# Thermoelastic relaxation strength of a wide plate in cylindrical bending

Bending a film compresses one face and stretches the other. Where the thermal expansion is positive, the compressed side warms and the stretched side cools. Heat then flows across the thickness, and the flow turns mechanical work into heat. For a narrow beam with weak thermoelastic coupling, the strength of this relaxation is

$$\Delta_b=\frac{E\alpha^2T}{C}.$$

For a wide plate whose transverse strain is suppressed, it is

$$\boxed{\;\Delta_p=\frac{E\alpha^2T}{C}\,\frac{1+\nu}{1-\nu}\;}$$

and the loss has the same dependence on frequency and thickness in both cases. Two derivations follow. The first solves for a complex bending stiffness, the second counts the entropy produced by the heat flow.

## Conventions

The film has thickness $h$ and occupies $-h/2<z<h/2$. It bends along $x$, and $y$ is the width direction. The axial strain is $\varepsilon_x=\kappa z$, with curvature $\kappa$ counted positive when the side $z>0$ is stretched. The faces are free, so $\sigma_z=0$ throughout the thin film. The two cases differ in the width direction:

- narrow beam: $\sigma_y=0$;
- wide plate in cylindrical bending: $\varepsilon_y=0$.

The material is isotropic, with isothermal Young's modulus $E$, Poisson ratio $\nu$, linear expansion coefficient $\alpha$, thermal conductivity $k$ and heat capacity per volume $C$ at constant stress. The mean temperature is $T$, the local deviation is $\theta$, and $\chi=k/C$ is the thermal diffusivity. Heat flows across the thickness, and the faces are insulated, so $\partial\theta/\partial z=0$ at $z=\pm h/2$.

Let $D$ be the bending moment per width divided by the curvature. The relaxed stiffness $D_R$ belongs to slow, isothermal bending. The unrelaxed stiffness $D_U$ belongs to bending so fast that no heat flows. The relaxation strength is

$$\Delta=\frac{D_U-D_R}{D_R}.$$

The loss is $Q^{-1}=W_d/(2\pi W)$, where $W_d$ is the energy lost per cycle and $W$ the peak stored energy.

## First derivation: complex bending stiffness

**Stress.** Hooke's law with thermal expansion reads

$$\varepsilon_x=\frac{\sigma_x-\nu\sigma_y}{E}+\alpha\theta,\qquad \varepsilon_y=\frac{\sigma_y-\nu\sigma_x}{E}+\alpha\theta .$$

Setting $\varepsilon_y=0$ gives $\sigma_y=\nu\sigma_x-E\alpha\theta$. Inserting this in the first equation gives

$$\sigma_x=\frac{E}{1-\nu^2}\,\varepsilon_x-\frac{E\alpha}{1-\nu}\,\theta ,\qquad
\sigma_x+\sigma_y=\frac{E}{1-\nu}\left(\varepsilon_x-2\alpha\theta\right).$$

**Heat balance.** The Maxwell relation $(\partial s/\partial\sigma_i)_T=(\partial\varepsilon_i/\partial T)_\sigma=\alpha$ gives the change of entropy per volume to first order:

$$s=\frac{C\theta}{T}+\alpha(\sigma_x+\sigma_y).$$

With Fourier's law, $T\dot s=k\,\partial^2\theta/\partial z^2$. Substituting the stress sum yields

$$C_*\dot\theta+\frac{E\alpha T}{1-\nu}\,\dot\varepsilon_x=k\frac{\partial^2\theta}{\partial z^2},\qquad C_*=C-\frac{2E\alpha^2T}{1-\nu}.$$

Weak coupling means $2E\alpha^2T/[(1-\nu)C]\ll1$, and $C_*$ is then replaced by $C$.

**Temperature profile.** Let $\kappa=\kappa_0e^{i\omega t}$ and $\theta=\Theta(z)e^{i\omega t}$, and define

$$q^2=\frac{i\omega}{\chi},\qquad B=\frac{E\alpha T}{(1-\nu)C}.$$

The heat equation becomes $\Theta''=q^2(\Theta+B\kappa_0z)$. Its solution with insulated faces is

$$\Theta=-B\kappa_0\left[z-\frac{\sinh qz}{q\cosh(qh/2)}\right].$$

The bracket has slope $1-\cosh(qz)/\cosh(qh/2)$, which vanishes at both faces.

**Moment.** The moment per width is $\int\sigma_xz\,dz$. The elastic part contributes $D_R\kappa_0$ with

$$D_R=\frac{Eh^3}{12(1-\nu^2)}.$$

The thermal part needs the integral

$$\int_{-h/2}^{h/2}z\left[z-\frac{\sinh qz}{q\cosh(qh/2)}\right]dz=\frac{h^3}{12}\,G,$$

$$G=1-\frac{3}{u^2}\left(1-\frac{\tanh u}{u}\right),\qquad u=\frac{qh}{2}.$$

The complex stiffness is therefore

$$D=D_R\left[1+\frac{E\alpha B/(1-\nu)}{E/(1-\nu^2)}\,G\right]=D_R\left[1+\alpha(1+\nu)B\,G\right].$$

**Strength.** For small $u$, $\tanh u/u=1-u^2/3+\dots$, so $G\to0$ and the stiffness is $D_R$. For $\omega\to\infty$, $G\to1$. Hence

$$\Delta_p=\alpha(1+\nu)B=\frac{E\alpha^2T}{C}\,\frac{1+\nu}{1-\nu}.$$

**Loss.** With the time factor $e^{i\omega t}$, $Q^{-1}=\mathrm{Im}\,D/\mathrm{Re}\,D$. To first order in $\Delta_p$ this equals $\Delta_p\,\mathrm{Im}\,G$. Writing $u=(1+i)\xi/2$ with $\xi=h\sqrt{\omega/(2\chi)}$ and separating the imaginary part gives

$$Q^{-1}=\Delta_p f(\xi),\qquad f(\xi)=\frac{6}{\xi^2}-\frac{6}{\xi^3}\,\frac{\sinh\xi+\sin\xi}{\cosh\xi+\cos\xi}.$$

**Narrow beam.** With $\sigma_y=0$, the stress is $\sigma_x=E(\varepsilon_x-\alpha\theta)$. The heat equation keeps its form, with $B$ replaced by $B_b=E\alpha T/C$ in weak coupling. The profile and $G$ are unchanged, and the factor in front of $G$ becomes $\alpha B_b=E\alpha^2T/C=\Delta_b$. The loss is $\Delta_bf(\xi)$, with the same $f$ and the same $\xi$.

## Second derivation: entropy produced by heat flow

This route starts from the elastic stress and follows the energy. It treats both cases together by writing

$$\sigma_x=Sz\cos\omega t,\qquad \sigma_y=\beta\sigma_x .$$

For the beam $\beta=0$. For the plate, Hooke's law without the thermal term gives $\beta=\nu$ from $\varepsilon_y=0$. Thermal corrections to these stresses are of order $\alpha^2$. The loss is itself of order $\alpha^2$, so they change it at order $\alpha^4$ and are dropped.

**Heat source.** The entropy balance $T\dot s=k\,\partial^2\theta/\partial z^2$, with $s=C\theta/T+\alpha(\sigma_x+\sigma_y)$, gives

$$C\dot\theta-k\frac{\partial^2\theta}{\partial z^2}=\alpha T(1+\beta)S\omega\,z\sin\omega t .$$

**Thermal modes.** The source is odd in $z$. The odd modes with insulated faces are $\sin p_nz$ with

$$p_n=\frac{(2n+1)\pi}{h},\qquad n=0,1,2,\dots$$

In these modes

$$z=\sum_na_n\sin p_nz,\qquad a_n=\frac2h\int_{-h/2}^{h/2}z\sin p_nz\,dz=\frac{4(-1)^n}{hp_n^2}.$$

Put $\theta=\sum_nb_n(t)\sin p_nz$ and $\tau_n=1/(\chi p_n^2)$. Each amplitude obeys

$$\dot b_n+\frac{b_n}{\tau_n}=A_n\omega\sin\omega t,\qquad A_n=\frac{\alpha T(1+\beta)S a_n}{C}.$$

The steady oscillation has the squared amplitude

$$|b_n|^2=A_n^2\,\frac{\omega^2\tau_n^2}{1+\omega^2\tau_n^2}.$$

**Lost energy.** Heat conduction produces entropy at the rate $k(\partial\theta/\partial z)^2/T^2$ per volume. No heat crosses the faces, so the net work of a cycle becomes internal energy, and to lowest order this energy is $T$ times the entropy produced. The cosines in $\partial\theta/\partial z$ are orthogonal, and each contributes $h/2$ to the integral over the thickness. The time integral of $b_n^2$ over one cycle is $\pi|b_n|^2/\omega$. Per area of film,

$$W_d=\frac{k}{T}\,\frac h2\,\frac{\pi}{\omega}\sum_np_n^2|b_n|^2
=\frac{\pi h\alpha^2T(1+\beta)^2S^2}{2C}\sum_na_n^2\frac{\omega\tau_n}{1+\omega^2\tau_n^2},$$

where $kp_n^2=C/\tau_n$ was used.

**Stored energy.** The product $\sigma_y\varepsilon_y$ vanishes in both cases, and $\varepsilon_x=(1-\nu\beta)\sigma_x/E$. The peak energy per area is

$$W=\int_{-h/2}^{h/2}\frac{(1-\nu\beta)S^2z^2}{2E}\,dz=\frac{(1-\nu\beta)S^2h^3}{24E}.$$

**Loss.** Dividing $W_d$ by $2\pi W$ gives

$$Q^{-1}=\frac{E\alpha^2T}{C}\,\frac{(1+\beta)^2}{1-\nu\beta}\sum_nw_n\frac{\omega\tau_n}{1+\omega^2\tau_n^2},\qquad w_n=\frac{6a_n^2}{h^2}=\frac{96}{\pi^4(2n+1)^4}.$$

**Strength.** For weak relaxation, the Kramers–Kronig relation gives the strength from the loss:

$$\Delta=\frac2\pi\int_0^\infty Q^{-1}\,\frac{d\omega}{\omega}.$$

Each term contributes $\int_0^\infty\tau_n\,d\omega/(1+\omega^2\tau_n^2)=\pi/2$, and $\sum_nw_n=1$. Therefore

$$\Delta=\frac{E\alpha^2T}{C}\,\frac{(1+\beta)^2}{1-\nu\beta}.$$

For $\beta=0$ this is $\Delta_b$. For $\beta=\nu$ the factor is $(1+\nu)^2/(1-\nu^2)=(1+\nu)/(1-\nu)$, which gives $\Delta_p$. The weights $w_n$ and times $\tau_n$ do not contain $\beta$, so the dependence on frequency and thickness is the same for beam and plate.

This form shows the origin of the factor. The transverse stress raises the temperature amplitude by $1+\nu$ at a given axial stress, and the lost energy is quadratic in that amplitude. Suppressing the transverse strain also reduces the stored energy at that stress by $1-\nu^2$.

## The two frequency functions agree

The expansion

$$\frac{\tanh u}{u}=\sum_n\frac{2}{u^2+v_n^2},\qquad v_n=\frac{(2n+1)\pi}{2},$$

together with $\sum_n2/v_n^2=1$ and $\sum_n6/v_n^4=1$, turns the function of the first derivation into

$$G=\sum_nw_n\frac{u^2}{u^2+v_n^2}=\sum_nw_n\frac{i\omega\tau_n}{1+i\omega\tau_n}.$$

The last step uses $u^2/v_n^2=i\omega\tau_n$. The imaginary part is the sum of the second derivation, so that sum equals $f(\xi)$.

## What each route assumes

Both routes assume:

- a homogeneous, isotropic, linear material and strain linear in $z$;
- $\sigma_z=0$, with $\varepsilon_y=0$ for the plate or $\sigma_y=0$ for the beam;
- Fourier conduction across the thickness, with insulated faces;
- small temperature deviations, $|\theta|\ll T$;
- thermoelastic heat flow as the sole source of loss.

The **complex-stiffness route** also assumes harmonic curvature. It keeps the thermal stress in the force balance, and weak coupling enters at two points: when $C_*$ is replaced by $C$, and when $\mathrm{Re}\,D$ is replaced by $D_R$ in the loss. The strength follows directly from the slow and fast limits of $D$.

The **entropy route** also assumes harmonic stress. It uses weak coupling from the start, because it takes the stress from isothermal elasticity. It uses an expansion in thermal modes and the equality of lost work and $T$ times produced entropy to lowest order. It obtains the strength from the loss through the Kramers–Kronig relation, which requires a linear, causal response.

## Worked case: a gold film flexure

Take an isotropic model of a gold film with $h$ = 2 µm at $T$ = 293 K. The compiled values for gold are $C_{11}$ = 192.44 GPa, $C_{12}$ = 162.98 GPa and $C_{44}$ = 42 GPa (Blaschke), and $\alpha$ = 14.2 ppm/K (Kaye and Laby Online, NPL). The model treats the elastic constants as isothermal. Its bulk modulus is $K_b=\frac{C_{11}+2C_{12}}{3}$, and its shear modulus $\mu$ is the mean of the Voigt and Reuss averages

$$\mu_V=\frac{C_{11}-C_{12}+3C_{44}}{5},\qquad \mu_R=\frac{5(C_{11}-C_{12})C_{44}}{4C_{44}+3(C_{11}-C_{12})}.$$

Then

$$E=\frac{9K_b\mu}{3K_b+\mu},\qquad \nu=\frac{3K_b-2\mu}{2(3K_b+\mu)},$$

which gives $E$ = 78.6 GPa and $\nu$ = 0.424. The heat capacity $C$ = 2.5 × 10⁶ J/(K m³) and the conductivity $k$ = 300 W/(m K) are assumed parameters, so the results below belong to the model film.

| Quantity | Narrow beam | Wide plate |
|---|---|---|
| Relaxation strength | 0.00186 | 0.00460 |
| $Q^{-1}$ at 1 MHz | 3.89 × 10⁻⁵ | 9.62 × 10⁻⁵ |
| $Q^{-1}$ at 10 MHz | 3.73 × 10⁻⁴ | 9.21 × 10⁻⁴ |
| $Q^{-1}$ at the peak | 9.18 × 10⁻⁴ | 0.00227 |

The factor between the columns is $(1+\nu)/(1-\nu)$ = 2.47. The maximum of $f$ is 0.494 at $\xi$ = 2.22. Since $\omega=2\chi\xi^2/h^2$, the peak frequency is 47.3 MHz for both shapes. The coupling parameter $2E\alpha^2T/[(1-\nu)C]$ is 0.00645, which is below one percent and supports the replacement of $C_*$ by $C$.

Replacing $E$ by the plate modulus $E/(1-\nu^2)$ in the beam formula would raise the strength by a factor of 1.22 instead of 2.47. That shortcut corrects the stiffness but omits the factor $(1+\nu)^2$ from the additional heating by transverse stress.

The loss curves of plate and beam have the same shape and peak at the same frequency, and the shortcut curve lies between them, closer to the beam. Plotted is $Q^{-1}$ against frequency for the model gold film, with $h$ = 2 µm, $T$ = 293 K and the assumed $C$ and $k$ held fixed. On the logarithmic loss axis the constant ratios of the strengths appear as constant vertical distances.

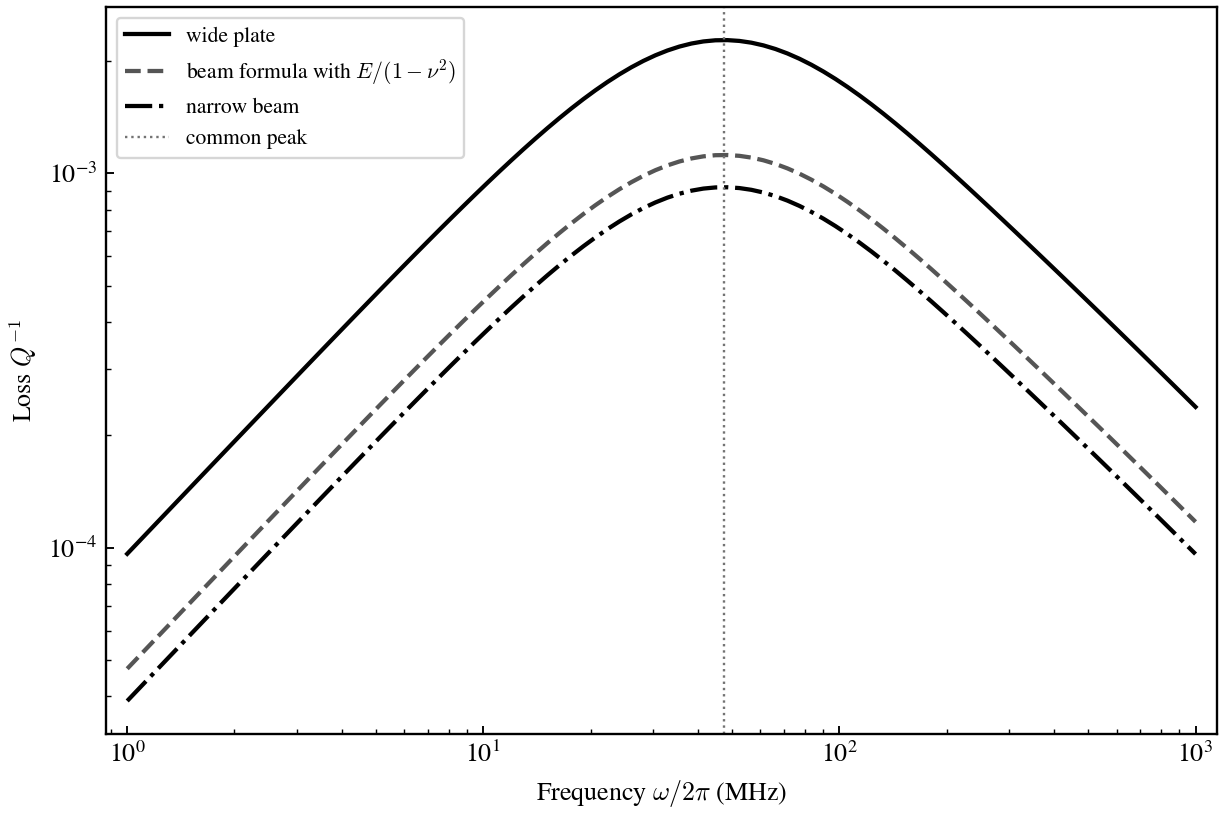

